Octet bound on the total bond order of an atom with an sp basis

Statement

An atom A that carries m orthonormal valence orbitals has a total bond order to all other atoms of at most m. With one s and three p orbitals, m = 4. If A is surrounded by n ligands, the mean A–L bond order is therefore at most 4/n, which is 2/3 for AL₆. A model with ten orbitals shows how the bound is reached and what lowers the bond order below it.

Premises and conventions

The wavefunction is one closed-shell determinant built from real orbitals. The basis is orthonormal, and each basis function belongs to one atom. With the coefficients of the doubly occupied orbitals as the columns of C, the density matrix is P = 2CCᵀ. Since CᵀC = 1, it obeys P² = 2P. The bond order is the Wiberg index

W_AB = Σ_{μ∈A} Σ_{ν∈B} P_μν².

P_AA denotes the m × m block of P on atom A, and N_A = tr P_AA is the electron population of A.

The general bound

Summing over all atoms B other than A gives every squared element in the rows of A, less those inside the block P_AA:

Σ_{B≠A} W_AB = Σ_{μ∈A} (P²)_μμ − tr(P_AA²) = 2 tr P_AA − tr(P_AA²).

Completing the square turns this into

Σ_{B≠A} W_AB = m − tr[(1 − P_AA)²] ≤ m.

The subtracted trace is a sum of squares, because P_AA is real and symmetric. Equality requires P_AA = 1: each orbital of A holds one electron, and no two orbitals of A share an off-diagonal element.

If the population N_A is known, the bound can be sharpened. The Cauchy–Schwarz inequality gives tr(P_AA²) ≥ N_A²/m, so for m = 4

Σ_{B≠A} W_AB ≤ N_A(2 − N_A/4).

The right-hand side reaches 4 at N_A = 4.

A ten-orbital model of SF₆

The model for the σ framework of SF₆ has sulfur at the origin and one fluorine on each of the half-axes ±x, ±y and ±z. Sulfur carries s, p_x, p_y and p_z, and each fluorine carries one orbital σ directed at sulfur. Sulfur supplies six electrons and each fluorine one, 12 in all. The other fluorine electrons are left out.

The ligand orbitals have energy zero, the s orbital Δ_s and the p orbitals Δ_p. The Hamiltonian element between s and each σ is −t_s. Between a p orbital and the σ on its positive half-axis it is −t_p, and on its negative half-axis +t_p, with t_s and t_p positive. All other off-diagonal elements are zero.

Symmetry separates the ten orbitals:

a₁g: s couples to (σ₁ + … + σ₆)/√6 with element −V, where V = √6 t_s.
t₁u: each p orbital couples to the difference of its two axial ligand orbitals, divided by √2, with element −V, where V = √2 t_p.
e_g: two ligand combinations remain. They are orthogonal to the four above, have no partner on sulfur and stay at energy zero.

Each coupled pair is a two-level problem with energies

E± = (Δ ± R)/2, R = √(Δ² + 4V²).

Since R > |Δ|, the lower level lies below zero and the upper level above zero. The six lowest orbitals are thus the bonding a₁g orbital, the three bonding t₁u orbitals and the two e_g orbitals. They take the 12 electrons for every choice of Δ_s and Δ_p.

In a doubly occupied bonding orbital, the sulfur orbital has the population

q = 1 − Δ/R,

and the squared density-matrix element between it and its ligand combination is

q(2 − q) = 1 − Δ²/R² = 4V²/R².

The e_g orbitals have no coefficient on sulfur and add nothing to the S–F bond order. Adding the one a₁g and three t₁u contributions gives

Σ W_SF = 24t_s²/(Δ_s² + 24t_s²) + 3 · 8t_p²/(Δ_p² + 8t_p²).

The six ligands are equivalent, so each S–F bond order is one sixth of this sum.

The saturated case

For Δ_s = Δ_p = 0 every fraction equals 1. The total is 4 and each bond order is

W_SF = 1/6 + 1/2 = 2/3,

with 1/6 from a₁g and 1/2 from t₁u. The general bound is reached. The block P_AA is the unit matrix, and sulfur holds 4 of the 12 electrons. The other 8 are on the ligands, 4/3 on each: 4 of them are in the e_g pair, and 4 are the ligand share of the bonding orbitals.

A check from the ligand side uses the same sum rule. A fluorine with one orbital of population 4/3 must have the total bond order 2(4/3) − (4/3)² = 8/9. The density matrix gives 2/3 to sulfur, 1/9 to the opposite fluorine and 1/36 to each of the four neighbouring ones, which adds up to 8/9.

A polar case with numbers

Let the s orbital lie an assumed 3 eV below the ligand level, so that Δ_s is negative, and the p orbitals an assumed 5 eV above it. The couplings are assumed to be t_s = 3 eV and t_p = 4 eV. The results belong to this model.

Orbital set | energy of each filled orbital (eV) | sulfur population per orbital | S–F bond order per orbital, summed over six ligands
a₁g (one) | −9.00 | 1.20 | 0.960
t₁u (three) | −3.68 | 0.596 | 0.837
e_g (two) | 0 | 0 | 0

The total bond order is 3.47, and each S–F bond order is 0.578, below 2/3. The general formula accounts for the whole shortfall from 4:

4 − Σ W_SF = (1 − q_s)² + 3(1 − q_p)² = 0.0400 + 0.490 = 0.530.

The s orbital holds more than one electron and each p orbital less than one. Both deviations lower the total, because they enter as squares. The sulfur population is N_A = 2.99, for which the sharpened bound is 3.74. The model lies below this value as well, since its four sulfur populations are unequal.

Comparison with the general statement

The model and the general bound agree on three points.

First, six equal bonds need no more than four orbitals on the central atom. Four bonding orbitals are spread over six contacts, and the remaining two electron pairs reside on the ligands.

Second, the limit comes from the number of orbitals on A. A mean bond order of 1 to six ligands would need m ≥ 6. Enlarging the ligand basis leaves the limit at 4/6, because the derivation places no restriction on the orbitals outside A.

Third, polarity lowers the bond order. At fixed couplings, each fraction in Σ W_SF falls as |Δ| grows.

The plot below shows the S–F bond order against Δ_p for Δ_s = 0 and Δ_s = −15 eV, with the couplings held at t_s = 3 eV and t_p = 4 eV. Both curves peak at Δ_p = 0 and fall off equally on either side. Only the curve for Δ_s = 0 touches the bound of 2/3.

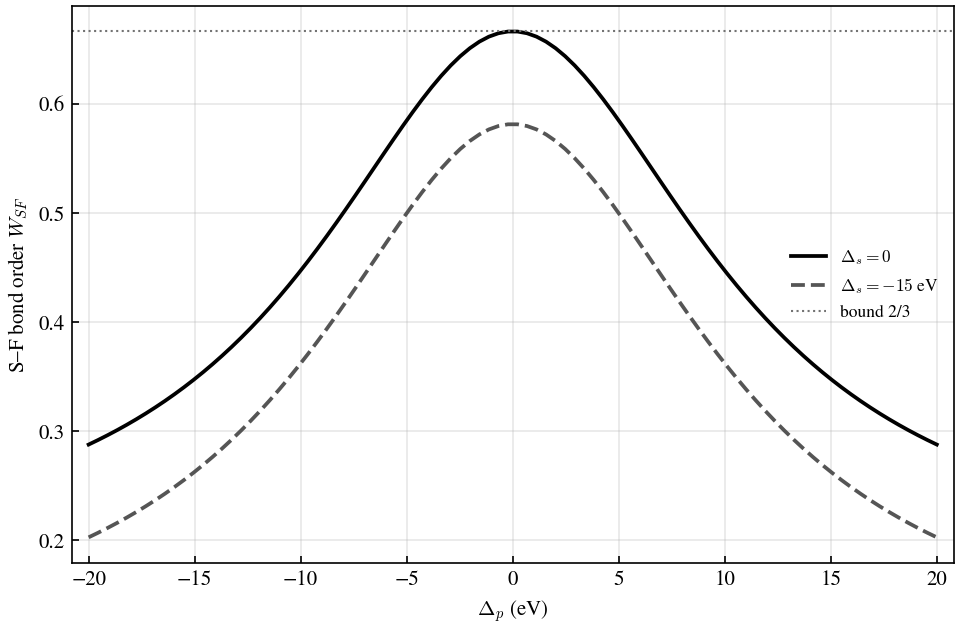

The σ framework of octahedral AlF₆³⁻ has the same form: Al³⁺ supplies no valence electrons and six F⁻ supply two σ electrons each, again 12. Its orbital energies and couplings would replace those used here, while the limit of 2/3 per Al–F contact stays the same.